# Phonon-number splitting in a surface acoustic wave cavity: response to changes

## Question

A transmon couples to one mode of a surface acoustic wave cavity on gallium arsenide. Its 0–1 line splits into lines labelled by the phonon number $n$. How do the sign and size of the line spacing respond when one parameter is changed?

**Conventions**

- $\omega_q=\omega_{01}$: bare qubit frequency; $\omega_m$: mode frequency.
- $D=\omega_q-\omega_m$: detuning, positive with the qubit above the mode.
- $A=\omega_{12}-\omega_{01}$: anharmonicity, negative here.
- $s$: shift of the 0–1 line per added phonon. Negative $s$ means that phonons lower the qubit frequency.
- Symbols are angular frequencies. Quoted values are divided by $2\pi$.

**Model system.** All device parameters are assumed:

- wave speed $v$ = 2800 m/s and acoustic wavelength $\lambda$ = 700 nm, so $\omega_m/2\pi=v/\lambda$ = 4000 MHz;
- qubit frequency 4350 MHz, so $D/2\pi$ = 350 MHz;
- anharmonicity −200 MHz and coupling $g/2\pi$ = 10 MHz;
- full linewidth at half maximum $\gamma/2\pi$ = 0.6 MHz, the same for each line.

Each change below starts from this baseline and leaves the other parameters fixed.

## The spacing

Take transmon levels $\omega_j=j\omega_q+\tfrac12 j(j-1)A$ and ladder matrix elements $\sqrt{j+1}$. In the rotating-wave approximation,

$$\frac{H}{\hbar}=\omega_m b^\dagger b+\sum_j\omega_j|j\rangle\langle j|+g\,(b^\dagger c+b\,c^\dagger),\qquad c=\sum_j\sqrt{j+1}\,|j\rangle\langle j+1|.$$

The coupling conserves $N=j+n$. Premises for second-order perturbation theory: directly linked states have gaps large compared with their matrix elements, and other states of equal $N$ are not close enough to mix.

The shifts are

$$\delta_{0,n}=-\frac{g^2n}{D},\qquad \delta_{1,n}=\frac{g^2(n+1)}{D}-\frac{2g^2n}{D+A}.$$

The first comes from $|1,n-1\rangle$. The two terms of the second come from $|0,n+1\rangle$ and $|2,n-1\rangle$. Subtraction gives the line positions

$$\omega_{01}(n)=\omega_q+\frac{g^2}{D}+ns,$$

$$\boxed{\,s=\frac{2g^2}{D}-\frac{2g^2}{D+A}=\frac{2g^2A}{D(D+A)}\,}$$

Read the two terms as a contest:

- the 0–1 transition contributes $2g^2/D$;
- the 1–2 transition contributes $-2g^2/(D+A)$;
- at $A=0$ they cancel;
- for $|A|\to\infty$ at fixed $D$ the second vanishes, leaving the two-level result $2g^2/D$.

At the baseline $D+A$ is positive and smaller than $D$. The 1–2 transition lies nearer the mode and wins, so $s<0$. The formula gives −0.762 MHz. A two-level qubit with the same $g$ and $D$ would give 0.571 MHz, with the opposite sign.

### A check without perturbation theory

The spacing between the $n=0$ and $n=1$ lines needs states with $N\le2$. Subtract $\omega_mN$ from $H/\hbar$. The $N=1$ block has trace $D$, so its two levels sum to $D$. The $N=2$ block, in the order $|0,2\rangle,|1,1\rangle,|2,0\rangle$, is

$$\begin{pmatrix}0&\sqrt2g&0\\ \sqrt2g&D&\sqrt2g\\0&\sqrt2g&2D+A\end{pmatrix}.$$

Let $\lambda_{11}$ be its eigenvalue that tends to $D$ as $g\to0$. The spacing in this model is then $\lambda_{11}-D$, where

$$\lambda_{11}(\lambda_{11}-D)(\lambda_{11}-2D-A)=2g^2(2\lambda_{11}-2D-A).$$

Put $\lambda_{11}=D+\delta$ and keep terms of order $g^2$: $-D(D+A)\,\delta=-2g^2A$. This returns $\delta=s$.

## Changes

### 1. Coupling raised by a factor 1.2

**Reasoning.** Both contributions scale as $g^2$. The sign stays; the size grows by the square of the factor.

**Calculation.** The size grows by 1.44, and $s/2\pi$ becomes −1.10 MHz.

### 2. Detuning doubled by raising the qubit

**Reasoning.** Both transitions move away from the mode, and their opposing contributions become more alike. The sign stays. The size falls by more than the factor 4 that $1/D^2$ would give, because $D+A$ more than doubles when $A<0$ and $D>|A|$.

**Calculation.**

$$\frac{s(2D)}{s(D)}=\frac{D+A}{2(2D+A)}.$$

The ratio is 0.150, and the spacing is −0.114 MHz.

### 3. Detuning reversed, $D\to-D$

**Reasoning.** A two-level qubit would reverse the sign of its shift. Here the order of the transitions matters too. With the qubit below the mode, the 1–2 transition lies further below. The 0–1 contribution now wins, and it is negative. The sign therefore stays. The size falls because the nearest transition is now $|D|$ away instead of $D-|A|$, and the other is $|D|+|A|$ away.

**Calculation.**

$$\frac{s(-D)}{s(D)}=\frac{D+A}{D-A}.$$

The ratio is 0.273, and the spacing is −0.208 MHz.

### 4. Qubit lowered until the mode lies between the transitions

Set $D/2\pi$ = 120 MHz, so that $0<D<|A|$.

**Reasoning.** The 0–1 transition is above the mode and the 1–2 transition below it. Both contributions are positive: the contest becomes a sum. The sign reverses. For the size, $D(|A|-D)\le|A|^2/4$ gives

$$s=\frac{2g^2|A|}{D(|A|-D)}\ge\frac{8g^2}{|A|}.$$

This lower bound is 4 MHz, above the baseline size.

**Calculation.** The spacing is 4.17 MHz. Phonons now raise the qubit frequency.

### 5. Anharmonicity halved

**Reasoning.** The transmon moves towards a harmonic ladder, where the contributions cancel. The sign stays and the size falls. It falls by more than half: the numerator halves while $D+A$ grows.

**Calculation.**

$$\frac{s(A/2)}{s(A)}=\frac{D+A}{2D+A}.$$

The ratio is 0.300, and the spacing is −0.229 MHz.

### 6. Acoustic wavelength lengthened to 707 nm

**Reasoning.** At fixed $v$, a longer wavelength lowers $\omega_m$. The qubit stays put, so $D$ rises. The sign stays and the size falls. The fractional response to a small detuning change is

$$\frac{\Delta s}{s}\simeq-\left(\frac1D+\frac1{D+A}\right)\Delta D.$$

The smaller denominator, $D+A$, carries most of the sensitivity.

**Calculation.** The wavelength grows by 1.0 percent and $D/2\pi$ by 39.6 MHz. The linear estimate predicts a fall of 37.7 percent. The full formula gives a fall of 28.9 percent, to −0.541 MHz. The linear value is the larger because $|s|$ is a convex function of $D$ for $D>|A|$, so its tangent lies below it.

### 7. Mean phonon number raised from 1 to 2

Take a coherent state of the mode and a weak probe of the qubit. Within the dispersive description, line $n$ has weight $p_n=e^{-\bar n}\bar n^n/n!$.

**Reasoning.** The spacing contains no $\bar n$, so it does not change. Weight moves to lines with larger $n$, which lie lower for $s<0$. The centre of gravity moves down.

**Calculation.** Since $\sum_n n\,p_n=\bar n$, the centre lies at $\omega_q+g^2/D+s\bar n$, provided the premises hold for the $n$ that carry weight. It moves by −0.762 MHz. The weight of the $n=0$ line falls from 0.368 to 0.135.

## Which changes keep the lines apart?

Prepare the mode with equal weights in $n=0$ and $n=1$. The spectrum is then a sum of two equal Lorentzians. With $u$ the distance from a line centre in units of $\gamma/2$,

$$\frac{d^2}{du^2}\frac1{1+u^2}=\frac{6u^2-2}{(1+u^2)^3}.$$

The midpoint has $u=|s|/\gamma$ from either centre. It is a dip when the curvature is positive:

$$|s|>\frac{\gamma}{\sqrt3}.$$

The threshold is 0.346 MHz. The table lists $s/2\pi$ from the boxed formula and $(\lambda_{11}-D)/2\pi$ from the matrix.

| Condition | Formula (MHz) | Matrix (MHz) | Dip at midpoint |
|---|---:|---:|:---:|
| Baseline | −0.762 | −0.754 | yes |
| 1. Larger $g$ | −1.10 | −1.08 | yes |
| 2. $D$ doubled | −0.114 | −0.114 | no |
| 3. $D$ reversed | −0.208 | −0.207 | no |
| 4. Mode between transitions | 4.17 | 3.99 | yes |
| 5. $A$ halved | −0.229 | −0.227 | no |
| 6. Longer $\lambda$ | −0.541 | −0.538 | yes |

The two columns agree to within one part in 20, with the same sign in every row. Among these changes, the sign reverses in row 4, where the mode frequency lies between $\omega_{12}$ and $\omega_{01}$.

The plot below shows the sum of the two equal Lorentzians for three of these conditions, with spacings from the boxed formula and with $g/2\pi$ = 10 MHz and $\gamma/2\pi$ = 0.6 MHz held fixed. The baseline has a clear dip between the lines, and the longer wavelength leaves a shallower one. With the anharmonicity halved, the two lines merge into a single peak.

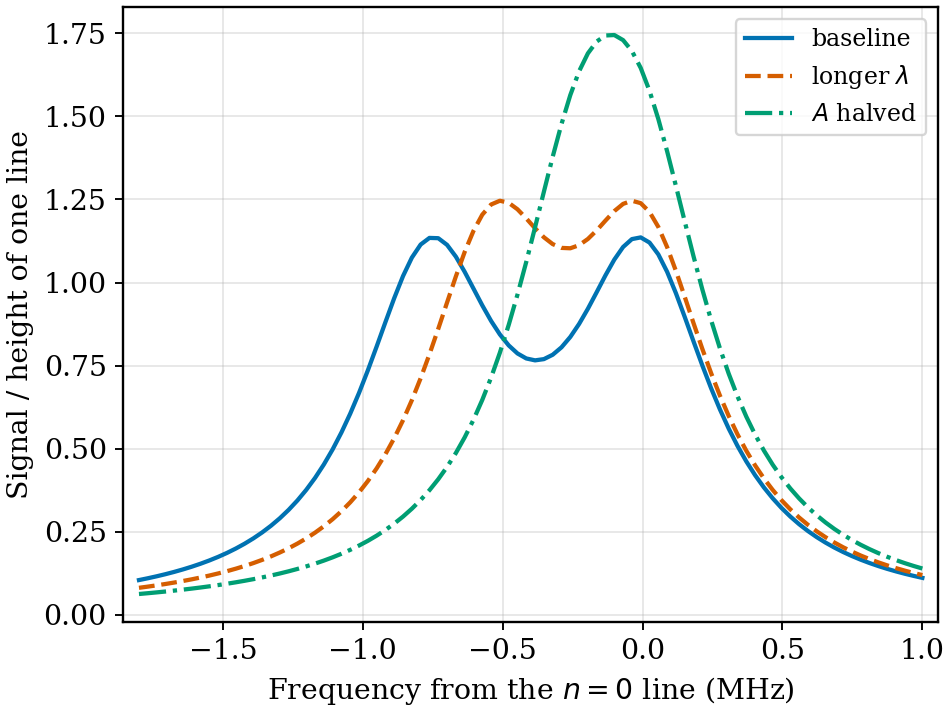

